Penetration length in a reactive slit or trench: the logarithmic correction

Result

A gas in free molecular flow enters a deep slit bounded by two parallel walls a distance w apart. At each wall collision a molecule sticks with probability s and is otherwise re-emitted diffusely. Let u(x) be the deposition rate at depth x, divided by the rate on a flat surface exposed to the gas outside, and let L = ∫₀^∞ u(x) dx be the penetration length. For small s the profile is exponential, with the decay length

λ₀ = (w/2) √(ln(1/s)/s).   (1)

The statement has the following meaning. As s → 0,

u(ξλ₀) − exp(−ξ) → 0 uniformly for ξ ≥ 0, and L/λ₀ → 1.   (2)

The product L√s/w therefore grows without bound, and no constant multiple of w s^(−1/2) describes the penetration. Statement (2) also holds with λ₀ replaced by the length

λ₁ = (w/2) √(Λ/s), where Λ − ln Λ = ln(1/s) + 1 − 2γ and Λ > 1,   (3)

which retains the constant that accompanies the logarithm. Here γ is Euler's constant.

The exponential is an intermediate law. At fixed s the profile far inside the slit falls no faster than an inverse square:

lim inf x²u(x) ≥ w²/(4s) as x → ∞.   (4)

Premises

1. The walls are the planes z = 0 and z = w. They extend from the mouth at x = 0 to infinite depth and are unbounded in the y direction. The geometry is held fixed during deposition.

2. Molecules fly in straight lines between the walls, with no collisions or reactions in the gas. The state is steady.

3. The sticking probability s, with 0 < s < 1, is the same at every point and for every angle and speed of incidence. A molecule that does not stick leaves from its point of impact according to the cosine law. The re-emission probability is written r = 1 − s.

4. The mouth opens on a reservoir of gas in equilibrium, which sends a flux Γ₀ through the mouth and onto any exposed flat surface. Molecules that escape from the slit do not alter this flux.

If Γ(x) is the flux arriving on a wall at depth x, the deposition rate there is sΓ(x), so that u = Γ/Γ₀. Fourier transforms are taken with the factor exp(−ikx), and the sign ∗ denotes convolution over the whole x axis.

Step 1. The flux balance

By the cosine law, an element dA′ that emits a flux J delivers to a point at distance ρ the flux J cos θ cos θ′ dA′/(πρ²). The angles θ and θ′ lie between the line of flight and the two surface normals. A plane wall sends nothing to itself. For two points on opposite walls, offset by x and y, both cosines equal w/ρ, and ρ² = x² + y² + w². The integral of (a² + y²)^(−2) over all y is π/(2a³). Integration over y thus gives the probability density for a displacement x in one flight:

f(x) = w²/[2(x² + w²)^(3/2)].   (5)

This function is even, and its integral over all x is 1.

The equilibrium gas crosses the mouth with a cosine distribution, so the mouth acts as a diffuse emitter of flux Γ₀. Seen from depth x on the lower wall, a mouth element at height z has the cosines z/ρ and x/ρ, now with ρ² = x² + y² + z². Integration over y leaves xz/[2(x² + z²)^(3/2)]. Integration over z from 0 to w then gives the direct flux in units of Γ₀:

g(x) = ½[1 − x/√(x² + w²)] = ∫ₓ^∞ f(t) dt.   (6)

The second equality holds because dg/dx = −f and g vanishes at infinity.

By mirror symmetry both walls receive the same flux. It consists of the direct flux and the flux re-emitted by the opposite wall:

u(x) = g(x) + r ∫₀^∞ f(x − x′) u(x′) dx′, for x ≥ 0.   (7)

The integral term maps a function bounded by B to one bounded by rB, and r < 1. By the contraction mapping theorem, (7) has one bounded solution, which is the sum of the series obtained by iteration.

Step 2. The origin of the logarithm

The density (5) falls as w²/(2|x|³) at large |x|. Its second moment, restricted to flights shorter than X, is

∫ x²f(x) dx over |x| < X = w²[arsinh(X/w) − X/√(X² + w²)].

This grows as w² ln(X/w), so the mean square flight length is infinite. The Fourier transform F(k) of f nevertheless exists. With κ = |k|w, Basset's integral for the modified Bessel function K₁ gives

F(k) = ∫₀^∞ cos(κt) (1 + t²)^(−3/2) dt = κK₁(κ).   (8)

The series of K₁ for small argument begins

K₁(κ) = 1/κ + (κ/2)[ln(κ/2) + γ − ½] + O(κ³ ln κ),

and therefore

1 − F(k) = (κ²/4)[ln(4/κ²) + 1 − 2γ] + O(κ⁴ ln κ).   (9)

The coefficient of k² contains the logarithm of the length scale 1/|k| on which the flux varies.

A bound valid for all κ is needed below. Write ln₊ a for the larger of ln a and 0. The ratio of 1 − F to κ²[1 + ln₊(1/κ)] is continuous for κ > 0. It tends to ½ as κ → 0 by (9), and to 0 as κ → ∞ because |F| ≤ 1. It is therefore bounded by a constant C:

0 ≤ 1 − F(k) ≤ Cκ²[1 + ln₊(1/κ)].   (10)

Step 3. Solution of the balance for any s

Define v(x) = 1 − ru(x) for x ≥ 0 and v(x) = 0 for x < 0. By (6), the integral of f(x − x′) over x′ > 0 is 1 − g(x). With (7) this gives f∗v = (1 − g) − (u − g) = 1 − u for x ≥ 0, and hence

v − r f∗v = s, for x ≥ 0.   (11)

Conversely, inserting v = 1 − ru into (11) returns (7). It suffices to construct a bounded solution of (11) that vanishes for x < 0. This is done by Wiener–Hopf factorisation, in which the operator on the left is split into two factors that each act in one direction along x.

Let fₙ be the convolution of n copies of f, and put

H(x) = Σ rⁿfₙ(x)/n, summed over n ≥ 1.

The function H is even and non-negative. By the series of the logarithm its transform is −ln(1 − rF), and its integral, the value of the transform at k = 0, is ln(1/s). Split it as H = H₊ + H₋, where H₊ is the part on x > 0 and H₋ the part on x < 0. Each part has the integral ½ ln(1/s).

For an integrable function A define the convolution exponential

Exp(A) = δ + A + A∗A/2! + A∗A∗A/3! + …,

where δ is the Dirac delta. The transform of Exp(A) is the exponential of the transform of A, so its total weight is exp(∫A dx). If A is confined to one half-line, Exp(A) is confined to the same half-line with the origin included. The required factorisation is

δ − rf = Exp(−H₋) ∗ Exp(−H₊),   (12)

since both sides have the transform 1 − rF.

Now put P = √s Exp(H₊). It is non-negative, is confined to x ≥ 0, and has the total weight √s exp[½ ln(1/s)] = 1. It is thus a probability distribution. Take for v its cumulative distribution function, v = P∗Θ, where Θ is the unit step with Θ(0) = 1. By (12),

(δ − rf)∗v = √s Exp(−H₋)∗Θ.

All the weight of Exp(−H₋) lies at or to the left of the origin. For x ≥ 0 its convolution with Θ therefore equals its total weight, which is √s. The right side is then s, and (11) is satisfied. By the uniqueness found in Step 1,

ru(x) = weight of P at depths greater than x.   (13)

In particular, u does not increase with depth.

The Laplace transform of P, for p > 0, follows from the definition of Exp:

Φ(p) = √s exp[∫₀^∞ exp(−px) H(x) dx].

The function exp(−p|x|) has the Fourier transform 2p/(p² + k²). Since H is even, Parseval's theorem gives

∫₀^∞ exp(−px) H(x) dx = −(p/π) ∫₀^∞ ln(1 − rF)/(p² + k²) dk.

The factor √s can be brought under the same integral, because (p/π) ∫₀^∞ dk/(p² + k²) = ½. The result is

Φ(p) = exp[−(p/π) ∫₀^∞ ln Q(k)/(p² + k²) dk],   (14)

where

Q(k) = (1 − rF)/s = 1 + (r/s)[1 − F(k)].

Integrating (13) by parts relates Φ to the deposition profile:

∫₀^∞ exp(−px) u(x) dx = [1 − Φ(p)]/(rp).   (15)

Let p → 0. Since ln Q ≥ 0, monotone convergence applies to the integrals in both (14) and (15), and

L = [1/(πr)] ∫₀^∞ ln Q(k) dk/k².   (16)

This integral is finite: (10) controls it at small k, and Q is bounded at large k. Equations (14) to (16) hold for every s between 0 and 1.

Step 4. The limit of small sticking

Introduce a trial length λ = (w/2)√(M/s), with a number M that depends on s and is still to be chosen. Put k = q/λ with q > 0. Then κ²/4 = q²s/M, and (9) becomes

(1 − F)/s = (q²/M)[ln(1/s) + ln M + 1 − 2γ − 2 ln q] + remainder.   (17)

Choose M so that M/ln(1/s) → 1 as s → 0. At fixed q the remainder is then of order s/M, and the bracket divided by M tends to 1. Since r → 1 as well,

Q(q/λ) → 1 + q².

To pass to the limit under the integrals, a bound independent of s is required. For small s we have ln₊(1/κ) ≤ ½ ln(M/s) + |ln q|, and ln(M/s)/M stays bounded. Inequality (10) then gives

0 ≤ ln Q(q/λ) ≤ ln[1 + C′q²(1 + |ln q|)],

with a constant C′ that depends on neither s nor q. The right side divided by q² is integrable from 0 to ∞. The dominated convergence theorem therefore applies to (16), and also to (14) with p = β/λ at fixed β > 0.

The limiting integral is evaluated with a parameter. Let I(a) be the integral of ln(1 + a²q²)/(β² + q²) over q from 0 to ∞. Then I(0) = 0, and partial fractions give

dI/da = ∫₀^∞ 2aq² dq/[(1 + a²q²)(β² + q²)] = π/(1 + aβ).

Integration over a from 0 to 1 yields

∫₀^∞ ln(1 + q²) dq/(β² + q²) = (π/β) ln(1 + β).   (18)

As β → 0 the right side tends to π. Substitution in (16) and (14) gives

L/λ → 1 and Φ(β/λ) → 1/(1 + β).

The function 1/(1 + β) is the Laplace transform of the probability density exp(−ξ) on ξ ≥ 0. By the continuity theorem for Laplace transforms, the distribution P, with depth measured in units of λ, converges to this exponential distribution. The limiting cumulative distribution is continuous, so by Pólya's theorem the convergence of the cumulative distributions is uniform. With (13) and r → 1, it follows that u(ξλ) − exp(−ξ) tends to zero uniformly in ξ.

The choice M = ln(1/s) gives λ = λ₀ and proves (1) and (2).

Step 5. The constant beside the logarithm

A second choice of M makes the leading term of (17) equal to 1 at q = 1. This requires M = ln(1/s) + ln M + 1 − 2γ, which is the equation for Λ in (3). For Λ > 1 the function Λ − ln Λ rises steadily from 1 to infinity, so there is one such root whenever s < exp(−2γ).

As s → 0 the root grows without bound, and

ln(1/s)/Λ = 1 − (ln Λ + 1 − 2γ)/Λ → 1.

Step 4 therefore applies with M = Λ, which proves (2) for λ₁. At fixed q, equation (17) now gives

Q(q/λ₁) = 1 + q²[1 − (2/Λ) ln q] + O(s).

To first order in 1/Λ, the logarithmic term changes the integrand ln Q/q² of the penetration length by −(2/Λ) ln q/(1 + q²). The integral of this change from 0 to ∞ vanishes, because the substitution q → 1/q reverses its sign. The choice (3) thus removes the term of first order in 1/Λ from the expansion of (16).

Step 6. The far tail

Iteration of (7) gives u = Σ rⁿgₙ, summed over n ≥ 0. Here g₀ = g, and

gₙ₊₁(x) = ∫ f(t) gₙ(x − t) dt, taken over t < x.

The term rⁿgₙ is the flux of molecules that have been re-emitted n times. Expansion of (6) at large x shows that x²g₀(x) → w²/4.

Suppose that lim inf x²gₙ(x) ≥ w²/4. The same bound then holds for x²gₙ(x − t) at each fixed t. The integrand is non-negative and f has unit integral, so Fatou's lemma carries the bound over to gₙ₊₁. By induction it holds for all n. The terms of the series are non-negative and Σ rⁿ = 1/s, which proves (4).

At fixed s, therefore, u eventually exceeds every decaying exponential. In the variable ξ = x/λ₀ the asymptotic bound w²/(4sx²) reads 1/[ξ² ln(1/s)]. It vanishes as s → 0 at fixed ξ, in agreement with (2). The exponential law belongs to the limit of small s at a fixed number of decay lengths, and the bound (4) to the limit of great depth at fixed s.

Consequences

Coverage. By (2), the depth at which the deposition rate has fallen to a fixed fraction φ of its outside value, with 0 < φ < 1, is asymptotically λ₀ ln(1/φ).

Uptake. Per unit length in y, molecules enter at the rate Γ₀w and are deposited on the two walls at the rate 2sΓ₀L. The fraction of entering molecules that stick is η = 2sL/w, which is asymptotically √(s ln(1/s)).

Apparent exponent. Differentiation of (3) gives d ln Λ/d ln s = −1/(Λ − 1), and so

d ln λ₁/d ln s = −½ − 1/[2(Λ − 1)].   (19)

The decay length varies more steeply than s^(−1/2).

Equivalent diffusion coefficient. Consider a one-dimensional model with number density N(x), diffusion coefficient D and wall flux Nv̄/4. Here v̄ = √(8k_BT/(πm)) is the mean speed of molecules of mass m at temperature T, and k_B is Boltzmann's constant. The balance for two walls is wD d²N/dx² = sNv̄/2, and its decay length is √(2wD/(sv̄)). This length equals λ₁ if

D = v̄wΛ/8.   (20)

The diffusion coefficient that reproduces the decay length thus depends on the sticking probability, asymptotically as (v̄w/8) ln(1/s).

Numerical illustration

Take SiH₄ entering a lateral cavity with a gap w = 500 nm, under premises 1 to 4, with an assumed sticking probability s = 10⁻⁵. The results are those of this model cavity.

Here ln(1/s) = 11.51, and the leading-order formula (1) gives λ₀ = 268 μm. The root of (3) is Λ = 14.00, which gives λ₁ = 296 μm. Numerical integration of (16) with the transform (8) gives the penetration length L = 293 μm, or 586 gap widths. Thus λ₀ lies below L by 8.4 %, and λ₁ lies above it by 1.0 %.

The shape of the profile can be compared through (15) at p = 1/λ₁. The weighted integral (1/λ₁) ∫₀^∞ exp(−x/λ₁) u(x) dx is 0.477, against ½ for the profile exp(−x/λ₁).

The fraction of entering molecules that stick is η = 1.17 %. The apparent exponent (19) is −0.538. A pure s^(−1/2) law matched to λ₁ at s = 0.01 would give 198 μm at the present sticking probability, short of L by 32 %. With a molecular mass of 32.12 amu and a temperature of 900 K, the mean speed is 770 m/s, and (20) gives D = 6.74 cm²/s.

The steady rise of λ₀ and λ₁ toward small s, when both are plotted in units of w/√s, is the logarithmic correction. In these units the curves do not depend on the gap, and the pure s^(−1/2) law matched to λ₁ at s = 0.01 is a horizontal line. The point marks the penetration length L from (16) at s = 10⁻⁵, which lies between the two curves and close to λ₁.

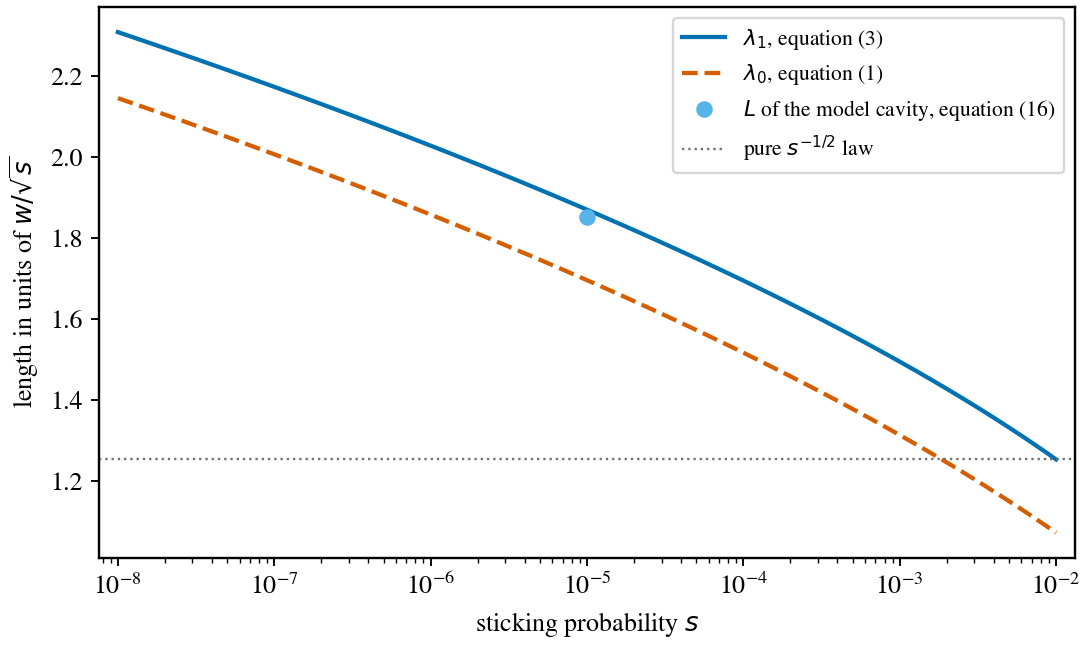

The exponential exp(−x/λ₁) falls to one half at a depth of 205 μm. It drops below the asymptotic bound w²/(4sx²) at the larger root of ξ² exp(−ξ) = 1/Λ, where now ξ = x/λ₁. This root is ξ = 6.33, corresponding to a depth of 1.87 mm, at which both expressions equal 0.0018.